# Surface enrichment and harmonic yield in SiGe etching

A Si$_{1-y}$Ge$_y$ film whose two components are removed with different yields changes its surface composition until the removed atoms have the composition of the film. In that steady state

$$
\frac{\theta_{\mathrm{Ge}}}{\theta_{\mathrm{Si}}}=\frac{y}{1-y}\,\frac{Y_{\mathrm{Si}}}{Y_{\mathrm{Ge}}},
\qquad
Y=\left[\frac{y}{Y_{\mathrm{Ge}}}+\frac{1-y}{Y_{\mathrm{Si}}}\right]^{-1}.
$$

Both results follow from an atom balance on the surface layer. The same balance gives the time and the etched depth needed to reach the steady state.

## Notation and premises

A blanket film receives chlorine atoms and Ar ions. The symbols are:

- $y$: atomic fraction of Ge in the film, with $0<y<1$.
- $\theta_{\mathrm{Ge}},\theta_{\mathrm{Si}}$: fractions of Ge and Si among the semiconductor atoms of the surface layer. Chlorine is not counted, so $\theta_{\mathrm{Ge}}+\theta_{\mathrm{Si}}=1$.
- $J$: ion flux, in ions per area and time.
- $N_s$: number of semiconductor atoms per area in the surface layer.
- $n$: number of semiconductor atoms per volume in the film.
- $Y_{\mathrm{Ge}},Y_{\mathrm{Si}}$: component yields, defined by the first premise below.
- $Y_{\mathrm{tot}}$: semiconductor atoms removed per incident ion at a given moment. Its steady value is $Y$.

The premises are:

1. **Removal proportional to surface fraction.** Component $i$ leaves at the rate $JY_i\theta_i$ per area. The yields are positive and do not depend on $\theta_{\mathrm{Ge}}$ or $y$.
2. **Fixed plasma conditions.** The chlorine flux, ion flux, ion energy, ion angle and surface temperature are constant, and both $Y_i$ have constant values from $t=0$ on.
3. **A mixed layer of constant size.** The layer is described by one composition, and $N_s$ is constant.
4. **Supply by recession.** Atoms enter the layer as its lower boundary moves into the film, and they enter with Ge fraction $y$. There is no other exchange between layer and film, and no removed atom returns.

The yields are counted per ion, but they include every removal route whose rate is proportional to $\theta_i$. If component $i$ is removed at the total rate $r_i\theta_i$, then $Y_i=r_i/J$ by definition. Chlorine therefore enters through the values of $Y_{\mathrm{Ge}}$ and $Y_{\mathrm{Si}}$ at the chosen fluxes.

## Atom balance of the surface layer

By premise 1, the total yield at any moment is

$$
Y_{\mathrm{tot}}=Y_{\mathrm{Ge}}\theta_{\mathrm{Ge}}+Y_{\mathrm{Si}}\theta_{\mathrm{Si}}. \tag{1}
$$

Since $N_s$ is constant, each removed atom is replaced by one atom from the film. The supply rate is thus $JY_{\mathrm{tot}}$, of which the part $yJY_{\mathrm{tot}}$ is Ge. Supply minus removal gives

$$
N_s\frac{d\theta_{\mathrm{Ge}}}{dt}=J\left(yY_{\mathrm{tot}}-Y_{\mathrm{Ge}}\theta_{\mathrm{Ge}}\right), \tag{2}
$$

$$
N_s\frac{d\theta_{\mathrm{Si}}}{dt}=J\left[(1-y)Y_{\mathrm{tot}}-Y_{\mathrm{Si}}\theta_{\mathrm{Si}}\right]. \tag{3}
$$

The right-hand sides add up to zero by (1), in agreement with $\theta_{\mathrm{Ge}}+\theta_{\mathrm{Si}}=1$.

## Steady state: congruent removal

In the steady state the time derivatives vanish and $Y_{\mathrm{tot}}=Y$. Equations (2) and (3) become

$$
Y_{\mathrm{Ge}}\theta_{\mathrm{Ge}}=yY,
\qquad
Y_{\mathrm{Si}}\theta_{\mathrm{Si}}=(1-y)Y. \tag{4}
$$

The left-hand sides are the numbers of Ge and Si atoms removed per ion. Their ratio is $y/(1-y)$, the ratio in the film. This is what congruent etching means, and here it follows from the constant composition of the layer.

### Surface ratio

The total yield is positive because both component yields are positive and the fractions add up to one. Both sides of the second equation in (4) are therefore positive, and the first equation can be divided by it:

$$
\frac{Y_{\mathrm{Ge}}\theta_{\mathrm{Ge}}}{Y_{\mathrm{Si}}\theta_{\mathrm{Si}}}=\frac{y}{1-y}
\quad\Longrightarrow\quad
\frac{\theta_{\mathrm{Ge}}}{\theta_{\mathrm{Si}}}=\frac{y}{1-y}\,\frac{Y_{\mathrm{Si}}}{Y_{\mathrm{Ge}}}. \tag{5}
$$

The component with the smaller yield is enriched at the surface. If $Y_{\mathrm{Ge}}>Y_{\mathrm{Si}}$, the surface holds less Ge relative to Si than the film does. If $Y_{\mathrm{Ge}}<Y_{\mathrm{Si}}$, it holds more.

### Total yield

Solving (4) for the fractions gives

$$
\theta_{\mathrm{Ge}}=\frac{yY}{Y_{\mathrm{Ge}}},
\qquad
\theta_{\mathrm{Si}}=\frac{(1-y)Y}{Y_{\mathrm{Si}}}.
$$

Their sum is one, so

$$
1=Y\left[\frac{y}{Y_{\mathrm{Ge}}}+\frac{1-y}{Y_{\mathrm{Si}}}\right]
\quad\Longrightarrow\quad
\frac1Y=\frac{y}{Y_{\mathrm{Ge}}}+\frac{1-y}{Y_{\mathrm{Si}}}. \tag{6}
$$

The steady yield is the harmonic mean of the component yields, weighted with the film composition. With the abbreviation

$$
D=yY_{\mathrm{Si}}+(1-y)Y_{\mathrm{Ge}}, \tag{7}
$$

the steady values take the forms

$$
Y=\frac{Y_{\mathrm{Si}}Y_{\mathrm{Ge}}}{D},
\qquad
\theta_{\mathrm{Ge}}^{\infty}=\frac{yY_{\mathrm{Si}}}{D},
\qquad
\theta_{\mathrm{Si}}^{\infty}=\frac{(1-y)Y_{\mathrm{Ge}}}{D}. \tag{8}
$$

The superscript $\infty$ marks the steady surface fractions.

## Why the mean is harmonic

Equation (6) can be read as a count of ions. Let a dose $\Phi$ of ions per area remove $q$ semiconductor atoms per area in the steady state. Assign the share $\Phi_i=\theta_i\Phi$ of the dose to component $i$. Premise 1 then says that $Y_i\Phi_i$ atoms of component $i$ are removed.

Congruence fixes these numbers at $yq$ for Ge and $(1-y)q$ for Si. The two shares are therefore $yq/Y_{\mathrm{Ge}}$ and $(1-y)q/Y_{\mathrm{Si}}$, and their sum is

$$
\Phi=q\left[\frac{y}{Y_{\mathrm{Ge}}}+\frac{1-y}{Y_{\mathrm{Si}}}\right].
$$

Since $Y=q/\Phi$, this is (6). The film composition fixes how many atoms of each kind must leave, so the ion costs per atom, $1/Y_i$, are averaged with the weights $y$ and $1-y$.

## Comparison with a fresh surface

Let the surface start with the film composition, $\theta_{\mathrm{Ge}}(0)=y$. Equation (1) then gives the initial yield as an arithmetic mean:

$$
Y_0=yY_{\mathrm{Ge}}+(1-y)Y_{\mathrm{Si}}. \tag{9}
$$

To compare it with $Y$, multiply $Y_0$ by $D$:

$$
Y_0D=\left[y^2+(1-y)^2\right]Y_{\mathrm{Si}}Y_{\mathrm{Ge}}
+y(1-y)\left(Y_{\mathrm{Ge}}^2+Y_{\mathrm{Si}}^2\right).
$$

Subtract $YD=Y_{\mathrm{Si}}Y_{\mathrm{Ge}}$ and use $y^2+(1-y)^2-1=-2y(1-y)$. The result is

$$
Y_0-Y=\frac{y(1-y)\left(Y_{\mathrm{Ge}}-Y_{\mathrm{Si}}\right)^2}{D}\ge 0. \tag{10}
$$

For $0<y<1$ the two yields agree if and only if $Y_{\mathrm{Ge}}=Y_{\mathrm{Si}}$. Otherwise the steady film etches more slowly than the fresh one, whichever component has the larger yield.

The comparison in (10) is plotted as $Y_0$ and $Y$ against the film composition $y$, with the component yields held at the assumed values $Y_{\mathrm{Si}}$ = 1.5 and $Y_{\mathrm{Ge}}$ = 3 atoms per ion. The fresh yield is a straight line between the yields of pure Si and pure Ge. The steady yield runs below it and meets it only at the two ends.

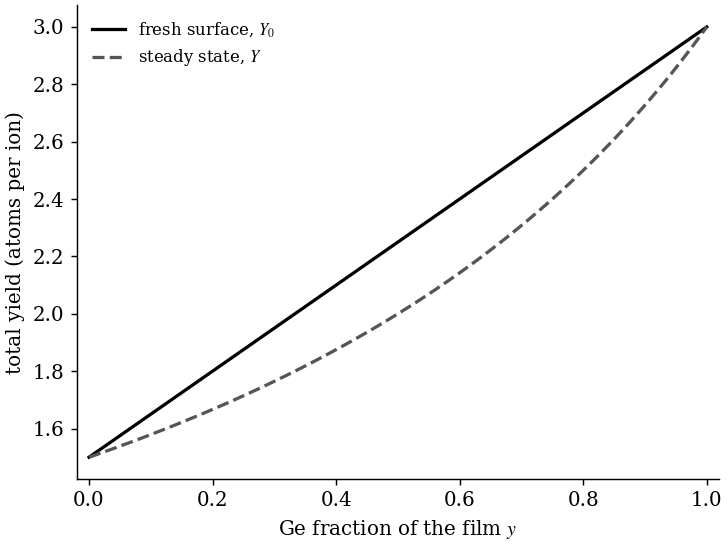

## Approach to the steady state

Insert (1) into (2) and write $\theta_{\mathrm{Si}}=1-\theta_{\mathrm{Ge}}$:

$$
\begin{aligned}
\frac{N_s}{J}\frac{d\theta_{\mathrm{Ge}}}{dt}
&=y\left[Y_{\mathrm{Ge}}\theta_{\mathrm{Ge}}+Y_{\mathrm{Si}}(1-\theta_{\mathrm{Ge}})\right]-Y_{\mathrm{Ge}}\theta_{\mathrm{Ge}}\\
&=yY_{\mathrm{Si}}-D\theta_{\mathrm{Ge}}
=-D\left(\theta_{\mathrm{Ge}}-\theta_{\mathrm{Ge}}^{\infty}\right).
\end{aligned}
$$

This is a linear equation with constant coefficients. For the fresh surface its solution is

$$
\theta_{\mathrm{Ge}}(t)=\theta_{\mathrm{Ge}}^{\infty}+\left(y-\theta_{\mathrm{Ge}}^{\infty}\right)e^{-t/\tau},
\qquad
\tau=\frac{N_s}{JD}. \tag{11}
$$

Because $D>0$, the deviation decays, and the steady state is stable. The total yield (1) is linear in $\theta_{\mathrm{Ge}}$, so it relaxes with the same time constant:

$$
Y_{\mathrm{tot}}(t)=Y+(Y_0-Y)e^{-t/\tau}. \tag{12}
$$

Let $h$ be the distance by which the lower boundary of the layer has moved into the film. Each unit of this distance supplies $n$ atoms per area, hence $dh/dt=JY_{\mathrm{tot}}/n$. Integration of (12) from $h(0)=0$ gives

$$
h(t)=\frac{J}{n}\left[Yt+(Y_0-Y)\tau\left(1-e^{-t/\tau}\right)\right]. \tag{13}
$$

The steady recession rate is

$$
v=\frac{JY}{n}. \tag{14}
$$

The layer size $N_s$ sets the duration of the transient. It does not enter the steady surface ratio, the steady yield or the steady recession rate.

## Effect of a common change in both yields

Suppose that a new chlorine flux multiplies both component yields by the same factor $k>0$ while $J$ is unchanged. The factor cancels in (5), so the surface ratio stays the same. Equation (6) gives the new total yield $kY$. A change in the steady surface ratio at fixed $y$ therefore shows, within these premises, that the ratio $Y_{\mathrm{Si}}/Y_{\mathrm{Ge}}$ has changed.

## Numerical illustration

Take a blanket Si$_{1-y}$Ge$_y$ film with $y$ = 0.1 under chlorine atoms and an Ar ion flux $J$ = 10¹⁶ cm⁻² s⁻¹. The following parameters are assumed for the model:

- component yields $Y_{\mathrm{Si}}$ = 1.5 and $Y_{\mathrm{Ge}}$ = 3 atoms per ion;
- layer size $N_s$ = 2 × 10¹⁵ cm⁻²;
- atom density $n$ = 5 × 10²² cm⁻³.

Equation (7) gives $D$ = 2.85. The surface ratio from (5) is 0.0556, compared with 0.111 in the film. The total yield from (6) is 1.58 atoms per ion, compared with 1.65 for the fresh surface.

| Quantity | Fresh surface | Steady state |
|---|---:|---:|
| Ge surface fraction | 0.1 | 0.0526 |
| Si surface fraction | 0.900 | 0.947 |
| Ge atoms removed per ion | 0.300 | 0.158 |
| Si atoms removed per ion | 1.35 | 1.42 |
| Ge/Si ratio of removed atoms | 0.222 | 0.111 |
| Total yield, atoms per ion | 1.65 | 1.58 |
| Recession rate, nm/s | 3.30 | 3.16 |

The fresh surface loses Ge in a larger proportion than the film contains. The resulting Ge depletion lowers the Ge removal until the removed atoms have the film ratio.

The time constant from (11) is $\tau$ = 0.0702 s. The deviation of the Ge fraction falls to 0.01 of its initial value after $t=\tau\ln(1/f)$ with $f$ = 0.01, which is 0.323 s. By (13), the layer boundary has then moved 1.03 nm into the film. From there on, the model film recedes at a rate close to the steady value of 3.16 nm/s, with a surface enriched in Si.